Ceiling on the radical density delivered downstream: six problems from office hours

Lecturer: A plasma source feeds O atoms into a tube, and a wafer sits at the far end. Let n be the atom density in a small parcel of gas, n₀ its value as the parcel leaves the source, and t the time the parcel has travelled. The parcel is uniform inside and does not mix with its neighbours.

Student: Then I expect a stronger source to deliver more atoms, in proportion.

Lecturer: We will test that expectation, starting with the loss law.

PROBLEM 1. THE LOSS LAW

Lecturer: Atoms disappear in two ways. The wall removes them at the rate k n per unit volume, with k > 0. In the volume they recombine by O + O + O₂ → O₂ + O₂. Let k₃ be the event coefficient, so that k₃ m n² events occur per unit volume and time, where m is the O₂ density. Write the equation for n in a parcel of constant volume and constant m.

Solution 1

Student: One event, one loss. I would write −k n − k₃ m n².

Lecturer: Count the atoms on both sides of the reaction. Two free O atoms enter and none leaves, so one event removes two atoms. With b = k₃ m, the events number b n² and the atoms lost number 2b n²:

  dn/dt = −k n − 2b n².   (1)

Student: And if someone hands me a coefficient that already counts lost atoms?

Lecturer: Call it β, defined by a volume loss of β n². Then β = 2b, and β replaces 2b everywhere below. The third body O₂ enters and leaves the event, so it appears in b as a factor m. The event also creates one new O₂ molecule. Holding m constant is therefore a premise, and Problem 5 removes it.

PROBLEM 2. THE DENSITY AFTER A TRANSIT TIME

Lecturer: Solve (1) for constant k and b, with n(0) = n₀ > 0.

Solution 2

Student: The square makes it nonlinear. Superposition is gone.

Lecturer: The reciprocal restores a linear equation. Put u = 1/n. Then

  du/dt = −(1/n²) dn/dt = k/n + 2b = k u + 2b.

Multiply by exp(−k t) and collect the derivative:

  d/dt [u exp(−k t)] = 2b exp(−k t).

Integrate from 0 to t:

  u(t) exp(−k t) − 1/n₀ = (2b/k) [1 − exp(−k t)].

Multiply by exp(k t):

  1/n(t) = exp(k t)/n₀ + (2b/k) [exp(k t) − 1].   (2)

Student: You divided by n. What if n reaches zero on the way?

Lecturer: The right side of (2) is positive and finite for every t ≥ 0, so the n it defines is positive. It satisfies (1) and the starting condition. The right side of (1) is a polynomial in n, so the initial-value problem has one solution, and this is it.

Student: Where is the source in (2)?

Lecturer: In the first term alone. The second term contains k, b and t, but not n₀.

PROBLEM 3. THE CEILING

Lecturer: Show that, for every finite n₀, the delivered density stays below

  C(t) = k / {2b [exp(k t) − 1]},   t > 0,   (3)

and that no smaller bound holds for all sources. Then find a bound that needs no knowledge of the wall.

Solution 3

Lecturer: The second term of (2) is 1/C. The first is 1/w, where w = n₀ exp(−k t) is the density that wall loss alone would leave. Hence

  1/n = 1/w + 1/C.   (4)

Since 1/w is positive, 1/n > 1/C, and so n < C. As n₀ grows without limit, 1/w tends to zero and n tends to C. Any number below C is therefore exceeded by some sufficiently strong source.

Student: But a parcel that starts at an enormous density has an enormous distance to fall. Surely that takes longer and longer?

Lecturer: Calculate the time. From (1), the descent from n₀ to n takes

  t = ∫ dy/(k y + 2b y²), from y = n to y = n₀.

The integrand splits as (1/k) [1/y − 2b/(k + 2b y)], which gives

  t = (1/k) ln { [1 + k/(2b n)] / [1 + k/(2b n₀)] }.

As n₀ → ∞ the denominator tends to 1, and the time tends to the finite value (1/k) ln [1 + k/(2b n)]. Solving that for n returns (3). The quadratic loss rate grows fast enough with density to bring the parcel down from any height within a bounded time.

Student: And the bound without the wall?

Lecturer: For k t > 0 we have exp(k t) − 1 > k t. Put that into (3):

  C(t) < 1/(2b t).   (5)

The right side is also the limit of C as k → 0. Wall loss lowers the ceiling, and volume recombination by itself already sets one.

Student: What does a long tube do?

Lecturer: For k t → ∞ the product C exp(k t) tends to k/(2b). The ceiling then falls exponentially with transit time, at the wall rate.

PROBLEM 4. WHAT A STRONGER SOURCE BUYS

Lecturer: Find the source density needed to deliver a fraction f of the ceiling, with 0 < f < 1. Then find the percentage gain in n per percent gain in n₀, for small changes at fixed k, b and t.

Solution 4

Student: For half the ceiling, I would guess a source density of C/2.

Lecturer: That guess leaves out the losses on the way. Solve (4) for n:

  n = C w/(C + w).

Setting n = f C gives w = C f/(1 − f). Since w = n₀ exp(−k t),

  n₀ = [f/(1 − f)] C exp(k t).   (6)

Half the ceiling needs n₀ = C exp(k t). Nine tenths of it needs nine times as much.

Student: So the last part is expensive. Can I read the return on my effort from the delivered density?

Lecturer: Yes. Differentiate ln n = ln C + ln w − ln(C + w) with respect to ln w. At fixed k and t, a change in ln w equals the change in ln n₀, so

  d ln n / d ln n₀ = 1 − w/(C + w) = 1 − n/C.   (7)

At half the ceiling, one percent more at the source yields half a percent more at the wafer. At nine tenths, it yields a tenth of a percent.

Student: Then my proportionality is the case n/C → 0.

Lecturer: That is what (7) says. There the slope tends to 1.

The plot below shows the delivered density n against the source density n₀ at fixed k, b and t, on logarithmic axes, with n in units of C and n₀ in units of C exp(k t). For a weak source, n follows the line w that wall loss alone would give. For a strong source, n levels off below the ceiling, while w rises through it.

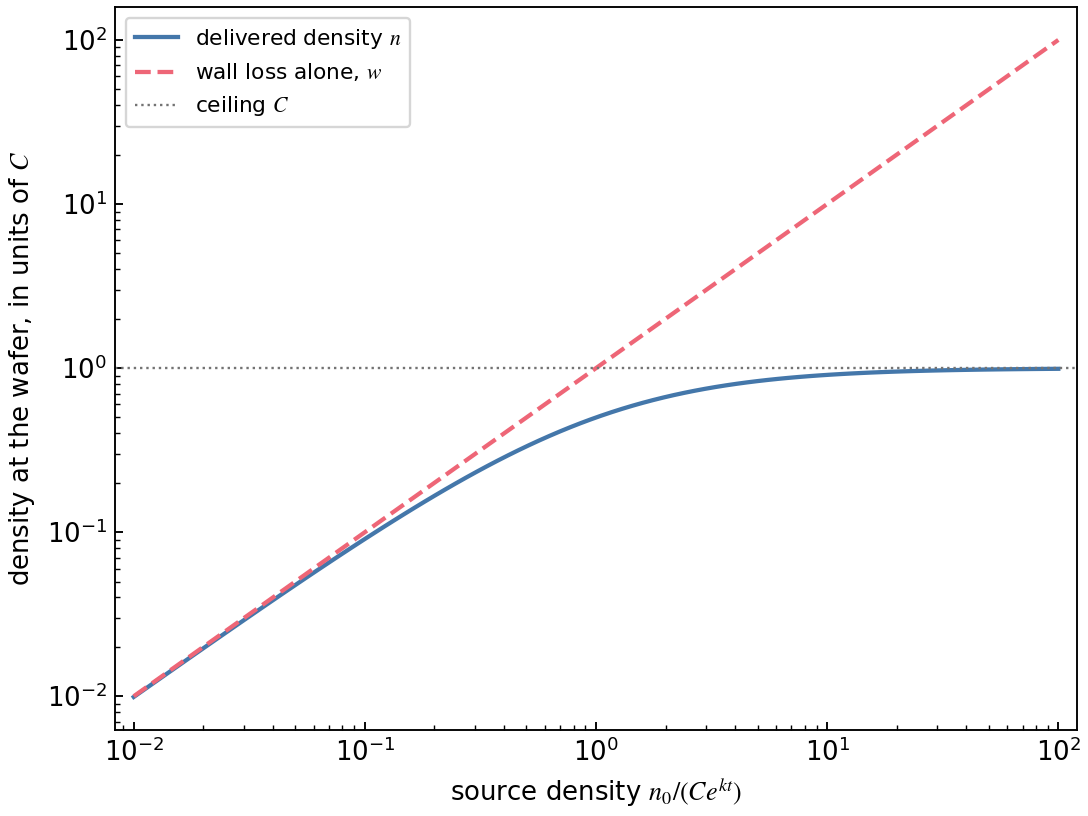

PROBLEM 5. FIXED PRESSURE, CHANGING O₂

Student: I have a serious objection. At fixed pressure and temperature the total density is fixed. Make more O and there is less O₂. Your b then depends on n, and your infinite n₀ does not fit into the tube.

Lecturer: Both points hold, so we repair the argument. Take an ideal gas of O and O₂ at constant pressure p and temperature T, with total density N = p/(k_B T). Let x = n/N be the atom fraction, so that m = N(1 − x). Every two atoms lost, in the volume or at the wall, return one O₂ molecule to the parcel. The source delivers an atom fraction of at most x₀ < 1. Find a ceiling of the form (3) that holds under these premises.

Solution 5

Student: Can I keep (1) and insert the new b?

Lecturer: One more effect enters. Two particles become one, so the parcel shrinks at fixed pressure, and shrinking raises n. Let V be the parcel's volume and

  L = k n + 2k₃ m n²

the atoms lost per unit volume and time. The atom number nV changes at the rate −L V. The O₂ number changes at +L V/2. The total number NV therefore changes at −L V/2, and since N is constant,

  (1/V) dV/dt = −L/(2N).

From d(nV)/dt = −L V it follows that

  dn/dt = −L − n (1/V) dV/dt = −L (1 − x/2).   (8)

Student: So the loss is weaker than in (1), and O₂ is scarcer too. Both work against your ceiling.

Lecturer: They do, and both effects can be bounded. By (8), n never rises, so x ≤ x₀ throughout the journey. Hence 1 − x/2 ≥ 1 − x₀/2 and m ≥ N(1 − x₀). Define

  k′ = (1 − x₀/2) k,
  b′ = (1 − x₀/2)(1 − x₀) k₃ N.

Then (8) gives

  dn/dt ≤ −k′ n − 2b′ n².

Student: An inequality is not a solution.

Lecturer: The steps of Problem 2 carry it through. With u = 1/n we get du/dt ≥ k′ u + 2b′. Multiplying by the positive factor exp(−k′ t) and integrating preserves the direction:

  1/n(t) ≥ exp(k′ t)/n(0) + (2b′/k′) [exp(k′ t) − 1].   (9)

The first term on the right is positive, so

  n(t) < C′ = k′ / {2b′ [exp(k′ t) − 1]}.   (10)

This is (3) with the smallest loss coefficients the journey allows. It holds for every source whose atom fraction does not exceed x₀.

Student: And if I let x₀ approach 1?

Lecturer: Then b′ tends to zero and C′ grows without limit. A ceiling from (10) therefore needs a stated cap on the dissociation at the source.

PROBLEM 6. O ATOMS AT 300 PA

Lecturer: Now apply the chain to an O/O₂ mixture at a total pressure of 300 Pa, with O₂ as third body. The model parameters are assumed: a gas temperature of 300 K, an event coefficient k₃ = 3 × 10⁻³³ cm⁶ s⁻¹, a wall loss rate k = 1.5 s⁻¹, a transit time t = 0.8 s and a largest atom fraction at the source x₀ = 0.2. Find the ceiling at the wafer, and decide whether it restricts the strongest permitted source.

Solution 6

Lecturer: The total density is

  N = p/(k_B T) = 7.24 × 10¹⁶ cm⁻³.

The strongest permitted source therefore starts at x₀N = 1.45 × 10¹⁶ cm⁻³. The bounding coefficients are

  k′ = 1.35 s⁻¹,
  b′ = 1.56 × 10⁻¹⁶ cm³ s⁻¹,

and k′t = 1.08. Equation (10) gives

  C′ = 2.22 × 10¹⁵ cm⁻³,

which is 3.06 percent of the total density.

Student: Perhaps the wall alone would have brought the atoms down that far. Then your ceiling tells me nothing.

Lecturer: Compare the two terms in (9). With b′ set to zero, the bound for the strongest source would be x₀N exp(−k′ t) = 4.92 × 10¹⁵ cm⁻³. That is larger than C′, so volume recombination sets the tighter of the two limits here. Keeping both terms of (9) gives a sharper bound for this source:

  n(t) ≤ 1.53 × 10¹⁵ cm⁻³.

Student: Why not put b = k₃N into (3) and be done?

Lecturer: That gives 1.49 × 10¹⁵ cm⁻³, which is lower than C′. It presumes that the O₂ density equals N all the way and that the parcel keeps its volume. A parcel that starts with the atom fraction x₀ meets neither premise, so in this problem the guaranteed number is C′.

Student: I still want to see the fixed-pressure law itself obey C′, without your inequalities.

Lecturer: Divide (8) by N and insert m = N(1 − x):

  dx/dt = −k x (1 − x/2) [1 + q x(1 − x)],   q = 2k₃N²/k = 21.0.

The time to fall from x₀ to C′/N is

  τ = (1/k) ∫ dx / { x (1 − x/2) [1 + q x(1 − x)] }, from C′/N to x₀.

Numerical integration gives τ = 0.529 s. This is shorter than the transit time of 0.8 s, so the parcel is already below C′ when it arrives.

Student: One last doubt. The wall rate is assumed. Suppose the wall removes fewer atoms than that.

Lecturer: Use (5) with b′ in place of b. The coefficient b′ does not contain k, so for any wall rate

  n(t) < 1/(2b′t) = 3.99 × 10¹⁵ cm⁻³.

This is still below the starting density x₀N. It rests on k₃, T, t and x₀, but not on k.

Student: So if the wafer needs more atoms than C′, what do I change?

Lecturer: With k₃, k, p, T and the cap x₀ fixed, the transit time is what remains in (10). The factor exp(k′ t) − 1 increases with t, so a shorter transit raises the ceiling. Halving t here raises C′ to 6.03 × 10¹⁵ cm⁻³, which is more than double. The reason is that exp(k′ t) − 1 is the product of exp(k′ t/2) − 1 and exp(k′ t/2) + 1, and the second factor exceeds 2. A stronger source within the cap leaves C′ where it is.